## Conventions and claims

I take a shell $l$ with $N=4l+2$ spin orbitals $a=(m,\sigma)$, built on one real radial function $R(r)$ that is the same for every occupation $n$. Term energies are the eigenvalues of the Coulomb repulsion $V$ within one configuration. I drop the central-field energy, which is common to all states of a configuration.

With $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ in Condon–Shortley phases, the pair interaction inside the shell is

$$v=\sum_kF^kP_k(\cos\omega)=\sum_{k,q}F^k\,C^k_q(1)\,C^k_q(2)^\dagger ,$$

$$F^k=\frac{q_e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}R^2(r_1)R^2(r_2)\,r_1^2r_2^2\,dr_1dr_2 .$$

Here $q_e$ is the elementary charge, $\omega$ is the angle between the position vectors, and $k=0,2,\dots,2l$. The angular integrals are

$$\langle l'm'|C^k_q|lm\rangle=(-1)^{m'}\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l'&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l'&k&l\\-m'&q&m\end{pmatrix},\tag{1}$$

$$w'_k=\begin{pmatrix}l'&k&l\\0&0&0\end{pmatrix}^2=\frac12\int_{-1}^1P_lP_kP_{l'}\,dx .$$

I write $w_k$ for the case $l'=l$, so that $w_0=1/(2l+1)$.

**Claim A.** The configurations $l^n$ and $l^{N-n}$ have the same terms, repeated terms included, and

$$E(l^{N-n},LS)=E(l^n,LS)+\Delta_n,\qquad \Delta_n=\tfrac12(N-2n)(N-1)\,e,\tag{2}$$

where

$$e=F^0-\frac{2l+1}{N-1}\sum_{k>0}w_kF^k\tag{3}$$

is the average pair energy.

**Claim B.** I add one electron in another shell $l'$, with radial function $R'$. The direct integrals $\tilde F^k$ have $R^2(r_1)R'^2(r_2)$ in the integrand, and the exchange integrals $G^k$ have $RR'$ at both radii. Let $\sum_kf_k(L)\tilde F^k$, with $f_0=1$, be the direct energy of the two-electron configuration $ll'$. Then

$$E(l^{N-1}l',LS)=E_0-\sum_{k>0}f_k(L)\tilde F^k+\delta_{S0}\,g_LG^L,\tag{4}$$

$$g_k=\frac{2(2l+1)(2l'+1)}{2k+1}\,w'_k,$$

$$E_0=\tfrac12(N-1)(N-2)e+(N-1)\tilde F^0-(2l+1)\sum_kw'_kG^k .$$

The direct coefficients with $k>0$ thus change sign. Beyond the common shift in $E_0$, exchange moves just the singlets with $l+l'+L$ even, since $w'_L$ vanishes for an odd sum.

## Route 1: complementary determinants

### One electron against the filled shell

Let $W_{ab}=\langle ab|v|ab\rangle-\langle ab|v|ba\rangle$, so that $W_{aa}=0$. I sum over all $N$ values of $b$.

By Unsöld's theorem, $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$. The filled shell is therefore spherical, and the direct part of the sum is $NF^0$.

The exchange part runs over the orbitals with the spin of $a$. The addition theorem turns its $k$th multipole into the kernel $(2l+1)P_lP_k/4\pi$. The Legendre expansion of $P_lP_k$ contains $P_{l'}$ with coefficient $(2l'+1)w'_k$, and $(2l'+1)P_{l'}/4\pi$ is the projector on angular momentum $l'$. So the kernel has the eigenvalue $(2l+1)w'_k$ on $Y_{l'm'}$. For $l'=l$ I obtain

$$\sum_bW_{ab}=NF^0-(2l+1)\sum_{k\ge0}w_kF^k=(N-1)\,e\tag{5}$$

for every $a$. Each electron has $N-1$ partners, so $e$ is the average of $W_{ab}$ over pairs.

### Diagonal elements

To a determinant with occupied list $A$ of length $n$, I assign the determinant $A^c$ that fills the other $N-n$ spin orbitals. The filled shell has $M_L=M_S=0$, so $A^c$ has the opposite $M_L$ and $M_S$ to $A$. By the Slater–Condon rules and (5),

$$\langle A^c|V|A^c\rangle=\tfrac12\sum_{a,b}W_{ab}-\sum_{a\in A}\sum_bW_{ab}+\tfrac12\sum_{a,b\in A}W_{ab}$$

$$=\tfrac12N(N-1)e-n(N-1)e+\langle A|V|A\rangle=\langle A|V|A\rangle+\Delta_n .$$

### Off-diagonal elements

To reach repeated terms I need the whole matrix. I give $A^c$ the sign of the permutation that takes the joined list $(A,A^c)$ to a fixed standard order.

Determinants of one shell that differ in one spin orbital differ in $M_L$ or $M_S$, so $V$ does not connect them. A pair operator does not connect those that differ in more than two. Their complements differ in the same number of spin orbitals, so these elements vanish in both configurations.

There remains $A=(a,b,X)$, $B=(r,s,X)$, with $X$ a common list. Let $Y$ list the spin orbitals in neither. The lists $(a,b,X,r,s,Y)$ and $(r,s,X,a,b,Y)$ differ by two transpositions. Hence $A^c=\eta\,(r,s,Y)$ and $B^c=\eta\,(a,b,Y)$ carry the same sign $\eta$, and

$$\langle B^c|V|A^c\rangle=\langle ab|v|rs\rangle-\langle ab|v|sr\rangle=\langle A|V|B\rangle .$$

The block $(-M_L,-M_S)$ of $l^{N-n}$ is therefore the transpose of the block $(M_L,M_S)$ of $l^n$, plus $\Delta_n$ times the unit matrix.

### From blocks to terms

Since $V$ commutes with $\mathbf L$ and $\mathbf S$, a block holds one eigenvalue for each term with $L\ge|M_L|$ and $S\ge|M_S|$. This list of eigenvalues, $\Lambda(M_L,M_S)$, does not depend on the signs of its arguments. Adding and removing entries with their multiplicities, I isolate the terms of given $L$ and $S$ as

$$\Lambda(L,S)-\Lambda(L+1,S)-\Lambda(L,S+1)+\Lambda(L+1,S+1).$$

Transposition preserves eigenvalues, so each of the four lists has the same length in both configurations and is shifted by $\Delta_n$. This proves claim A.

### One hole and an outer electron

By claim A the core $l^{N-1}$ is a single doublet of orbital momentum $l$ and energy $\Delta_1$. Each $L$ from $|l-l'|$ to $l+l'$ thus occurs once as a singlet and once as a triplet.

The outer electron's energy against the filled shell is $N\tilde F^0-(2l+1)\sum_kw'_kG^k$, by the kernel above. Removing the electron $(m,\sigma)$ while the outer one is in $(m',\sigma')$ leaves the diagonal element

$$E_0+\tilde F^0-J_{mm'}+\delta_{\sigma\sigma'}K_{mm'},$$

$$J_{mm'}=\sum_k\tilde F^k\langle lm|C^k_0|lm\rangle\langle l'm'|C^k_0|l'm'\rangle,\qquad K_{mm'}=\sum_kG^k\langle l'm'|C^k_{m'-m}|lm\rangle^2,$$

with $M_L=m'-m$ and $M_S=\sigma'-\sigma$.

For $M_S=1$ the $K$ term is absent. Because $J_{mm'}$ is even in $m$, its sum over a block equals the direct trace of $ll'$ at the same $M_L$. Differences of successive traces then give the triplets of (4).

The block with $M_S=0$ has two determinants for each pair $(m,m')$, both with $\sigma=\sigma'$. Its trace exceeds twice the triplet trace by

$$2\sum_{m'-m=M_L}K_{mm'}=\sum_{k\ge|M_L|}g_kG^k,$$

where I used (1) and the orthogonality of the $3j$ symbols. This excess is the sum of the singlet–triplet gaps with $L\ge|M_L|$. Subtracting its value at $M_L=L+1$ from that at $M_L=L$ leaves $g_LG^L$, which proves claim B.

## Route 2: conjugation of tensor operators

### The repulsion as a sum of squares

With fermion operators $c_{m\sigma}$ for the shell, I define

$$T^k_q=\sum_{mm'\sigma}\langle lm|C^k_q|lm'\rangle\,c^\dagger_{m\sigma}c_{m'\sigma},\qquad T^k\!\cdot T^k=\sum_qT^k_q\,T^{k\dagger}_q .$$

The product counts each pair of electrons twice and each electron once with itself. By (1) and $3j$ orthogonality, the self term is $(2l+1)w_k$ per electron. Since $T^0_0$ is the number operator $\hat n$,

$$V=\tfrac12F^0\hat n(\hat n-1)+\tfrac12\sum_{k>0}F^k\left[T^k\!\cdot T^k-(2l+1)w_k\hat n\right].\tag{6}$$

### The conjugation

For $a=(m,\sigma)$ I put $\bar a=(-m,-\sigma)$ and $\phi_a=(-1)^{l-m+1/2-\sigma}$. The substitution $c^\dagger_a\to\phi_ac_{\bar a}$ preserves the anticommutation relations. On a finite Fock space it is therefore carried out by a unitary operator $U$. For a one-body operator $X=\sum x_{ab}c^\dagger_ac_b$, one anticommutation gives

$$UXU^{-1}=\operatorname{tr}x-\sum_{a,b}\phi_a\phi_b\,x_{ab}\,c^\dagger_{\bar b}c_{\bar a}.$$

Let $x$ have orbital rank $k$ and spin rank $\kappa$. The Wigner–Eckart theorem, with an exchange of the outer columns of each $3j$ symbol, gives $x_{\bar b\bar a}=(-1)^{k+\kappa}\phi_a\phi_bx_{ab}$. Hence

$$UXU^{-1}=\operatorname{tr}x-(-1)^{k+\kappa}X.\tag{7}$$

A trace is invariant under orbital and spin rotations, so it vanishes unless $k=\kappa=0$. I read off

$$\hat n\to N-\hat n,\qquad\mathbf L\to\mathbf L,\qquad\mathbf S\to\mathbf S,\qquad T^k_q\to-T^k_q\quad(k=2,4,\dots).$$

### The shift

The squares in (6) are unchanged, so the whole change comes from $\hat n$:

$$UVU^{-1}-V=\tfrac12(N-2\hat n)\Big[(N-1)F^0-(2l+1)\sum_{k>0}w_kF^k\Big]=\tfrac12(N-2\hat n)(N-1)\,e .$$

If $\psi$ is an $n$-electron eigenstate with energy $E$, then $U^{-1}\psi$ has $N-n$ electrons, the same $L,S,M_L,M_S$, and energy $E+\Delta_n$. The map is unitary, so the terms correspond one to one. Setting $n=0$ gives the filled shell the energy $N(N-1)e/2$, which identifies $e$ as the energy per pair. This proves claim A.

### One hole and an outer electron

Let $d_{m'\sigma}$ be the operators of the shell $l'$, with tensors $\tilde T^k$ and number operator $\hat n'$. The direct interaction is $\sum_k\tilde F^k\,T^k\cdot\tilde T^k$. Conjugating the shell $l$ alone maps $l^{N-1}l'$ onto $ll'$ and reverses every term with $k>0$. The direct energy is thus $(N-1)\tilde F^0-\sum_{k>0}f_k(L)\tilde F^k$.

For exchange I introduce the transfer operator

$$Q^k_q=\sum_{mm'\sigma}\langle l'm'|C^k_q|lm\rangle\,d^\dagger_{m'\sigma}c_{m\sigma}.$$

The exchange interaction is the normal-ordered form of $\sum_{k,q}G^kQ^k_qQ^{k\dagger}_q$. Subtracting the contraction, I get

$$V_{\rm ex}=\sum_kG^k\Big[\sum_qQ^k_qQ^{k\dagger}_q-(2l+1)w'_k\,\hat n'\Big].$$

The operator $Q^{k\dagger}_q$ sends $l^{N-1}l'$ to the filled shell, a single $^1S$ state. It is a spin scalar of orbital rank $k$, so it annihilates every term except the singlet with $L=k$. On that singlet the eigenvalue of $\sum_qQ^k_qQ^{k\dagger}_q$ is the squared norm of $Q^k_q$ applied to the filled shell:

$$2\sum_{m,m'}\langle l'm'|C^k_q|lm\rangle^2=g_k .$$

Adding the core energy $\Delta_1$ gives (4), which proves claim B.

## Pr³⁺ and Tm³⁺

I model the ions as pure $4f^2$ and $4f^{12}$ configurations, with $N=14$. I scale the integrals as $F_k=F^k/D_k$, choosing $D_2$ = 225, $D_4$ = 1089 and $D_6$ = 7361.64. Equations (2) and (3) give

$$\Delta_2=65\,e=65\,F^0-300\,F_2-990\,F_4-8580\,F_6 .$$

For $M_S=0$ and $0\le M_L\le6$ there are $7-M_L$ determinants, so each $L$ from 0 to 6 occurs once. Antisymmetry in $f^2$ makes even $L$ singlets and odd $L$ triplets. Each energy is the trace at $M_L=L$ minus the trace at $M_L=L+1$.

I evaluate these traces separately for two and for twelve electrons, without using (2). The coefficient of $F^0$ is the number of pairs, 1 and 66 respectively. The other coefficients are:

| Term | $f^2$: $F_2$ | $f^2$: $F_4$ | $f^2$: $F_6$ | $f^{12}$: $F_2$ | $f^{12}$: $F_4$ | $f^{12}$: $F_6$ |
|---|---|---|---|---|---|---|
| $^1S$ | 60 | 198 | 1716 | -240 | -792 | -6864 |
| $^3P$ | 45 | 33 | -1287 | -255 | -957 | -9867 |
| $^1D$ | 19 | -99 | 715 | -281 | -1089 | -7865 |
| $^3F$ | -10 | -33 | -286 | -310 | -1023 | -8866 |
| $^1G$ | -30 | 97 | 78 | -330 | -893 | -8502 |
| $^3H$ | -25 | -51 | -13 | -325 | -1041 | -8593 |
| $^1I$ | 25 | 9 | 1 | -275 | -981 | -8579 |

In every row the two sets differ by the coefficients of $\Delta_2$.

The ratio $F_4/F_2$ is varied in the figure, where the lines are the term energies of $4f^{12}$ above $^3H$ in units of $F_2$, with $F_6/F_4$ held at the illustrative value $1/10$. The points are the same separations computed from the $4f^2$ columns at $F_4/F_2=1/7$. They fall on the lines because the common shift $\Delta_2$ cancels in every separation.

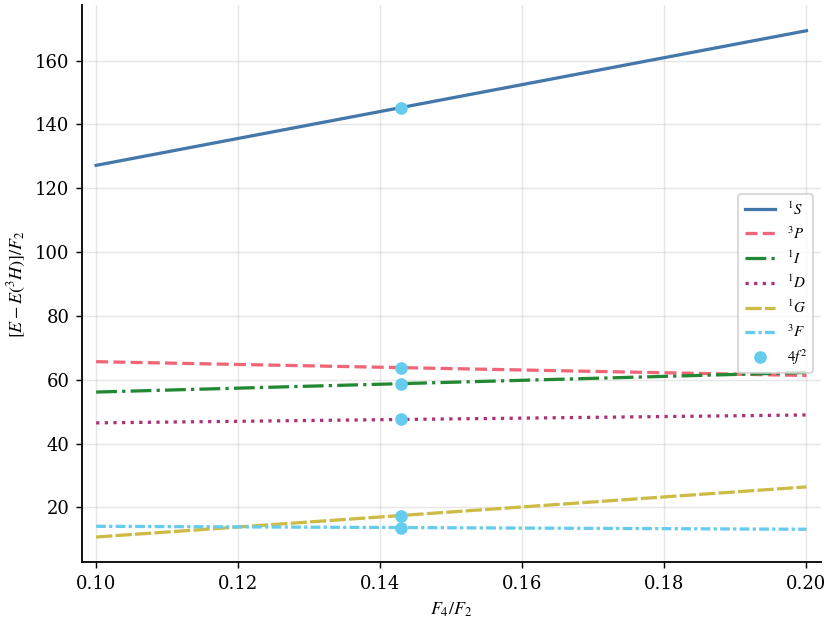

## What each route assumes

**Both routes** take a single configuration, orthonormal spin orbitals with one radial function per shell, and a spin-independent Coulomb interaction. Equation (2) compares energies at fixed $F^k$, and it holds for each coefficient separately. If the two ions are given different radial functions, their term separations are the same linear forms, each evaluated with that ion's own $F^k$.

**Route 1** uses the Slater–Condon rules, Unsöld's theorem and the addition theorem. In its proof of claim A the multipole form enters through (5) alone. The rest needs a pair interaction that commutes with $\mathbf L$ and $\mathbf S$. The labels $L$ and $S$ are assigned by counting eigenvalues in blocks. Its proof of claim B also uses the fact that each term occurs once, so that traces fix the energies.

**Route 2** uses the anticommutation relations, the Wigner–Eckart theorem and the product form of the multipole expansion. The vanishing trace of a tensor of nonzero rank takes the place of Unsöld's theorem, and no matrix element between determinants is needed.

Route 2 maps the states themselves, so it also fixes the behaviour of one-body operators. The spin–orbit operator $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ has $k=\kappa=1$ and changes sign by (7). At fixed $\zeta$ and to first order in it, each triplet of $4f^{12}$ therefore has the fine structure of its $4f^2$ partner inverted.